# Boundary conditions and bound-state energies

The energy of a bound state is fixed by a demand on its wave function: it must vanish far away on both sides. The Schrödinger equation itself has a solution at every energy. Discrete levels appear only when the second boundary condition is imposed, and the **shooting method** turns this into a procedure. One starts at one end with the correct boundary value, integrates across the structure at a trial energy, and inspects what arrives at the other end.

The example is an electron in a model of a polar nitride quantum well, 43 Å wide, with fully strained layers and a built-in electric field that pushes the electron to the right. Its envelope function $\psi(z)$ obeys

$$\frac{d}{dz}\left(\frac{1}{m}\frac{d\psi}{dz}\right)=\frac{V(z)-E}{c}\,\psi ,$$

where $V$ is the potential energy, $E$ the trial energy, $m$ the effective mass in units of the free-electron mass $m_0$, and $c=\hbar^2/2m_0=3.81$ eV Å². Each integration starts at the outer edge of the left barrier, at $z=-81.5$ Å, with $\psi=0$ and a non-zero slope. The size of that slope only sets the overall scale, so $E$ is the one quantity left to adjust.

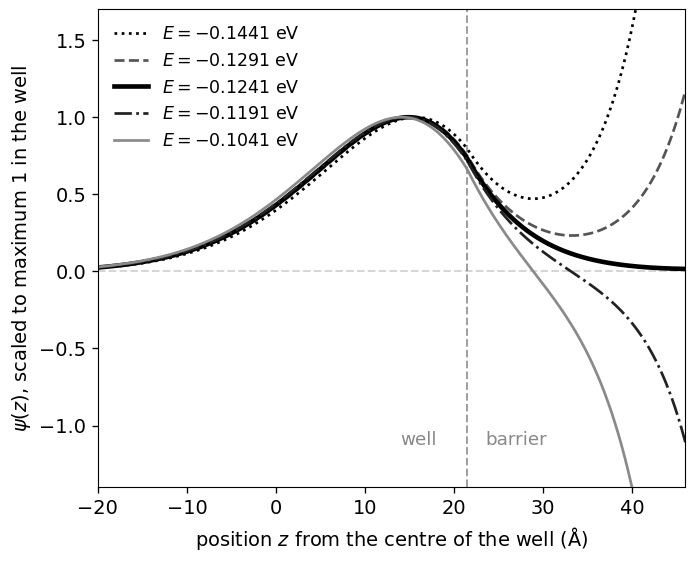

## Reading the trial solutions

Inside the well the five curves almost coincide. They separate to the right of the vertical dashed line, in the barrier that the integration reaches last. There $V$ exceeds all five trial energies, so $\psi$ curves away from the zero line: upwards where it is positive, downwards where it is negative. A curve that has turned up cannot come back, and neither can one that has crossed zero.

In this region the general solution is a decaying part plus a growing part. The coefficient of the growing part changes sign as $E$ passes through the level. The two lowest trial energies therefore end in an upward branch and the two highest in a downward one. Only the thick curve, between them, settles towards zero.

The level can be located without the thick curve. Let $h_1$ be the height at which the dashed curve meets the right edge of the plot, and $h_2$ the depth below zero at which the dash-dotted curve meets it. These two trial energies are 0.0100 eV apart, and over so small a range the end value is nearly linear in energy. Hence

$$E\approx -0.1291\ \text{eV}+0.0100\ \text{eV}\times\frac{h_1}{h_1+h_2}.$$

With the two heights read from the axis, this gives about −0.124 eV, in agreement with the energy of the thick curve. A computer program repeats the same step with ever closer trial energies.

## What the rejected solutions describe

A trial solution that fails for one structure can be exact for another. The dash-dotted curve crosses zero near $z=33$ Å. If an impenetrable wall stood at that point, the curve would satisfy both boundary conditions, and since it has no earlier zero it would be the ground state. A wall there thus raises the level by 5 meV. The thin grey curve crosses near 29 Å, so a wall at that position raises it by 20 meV.

Moving the wall inwards by about 4 Å therefore makes the shift four times as large. The thick curve shows why. Its heights at the two wall positions stand in a ratio that can be read from the plot, and the square of this ratio is also close to four. For a distant wall, the shift follows approximately the probability density that the undisturbed state had at the wall. This gives a practical test of how much barrier a calculation must include: the tail of $\psi$ at the cut, squared, controls the error in the energy.

The solutions that turn upwards have a similar meaning. The minimum of the dashed curve lies at almost the same $z$ as the zero of the dash-dotted curve. Suppose the structure to the left of this point were reflected in a plane placed there, making a symmetric pair of wells. The states of such a pair are either even, with zero slope at the mirror plane, or odd, with zero value there. The dashed curve supplies the left half of the even state and the dash-dotted curve that of the odd one. Their energies differ by 10 meV, which is the **tunnel splitting** of the pair.

The dotted and thin grey curves form a second such couple, with the mirror plane near 29 Å and a splitting of 40 meV. These mirrored pairs are constructions for reading the solutions; in the modelled stack the layers repeat with the same polarity instead of being reflected.

A single level thus becomes two when a second well is brought near, because the condition "$\psi$ vanishes far away" is replaced at the mirror plane by two possible conditions, one met below the original energy and one above it.

A run of the calculation behind this needed 0.03 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
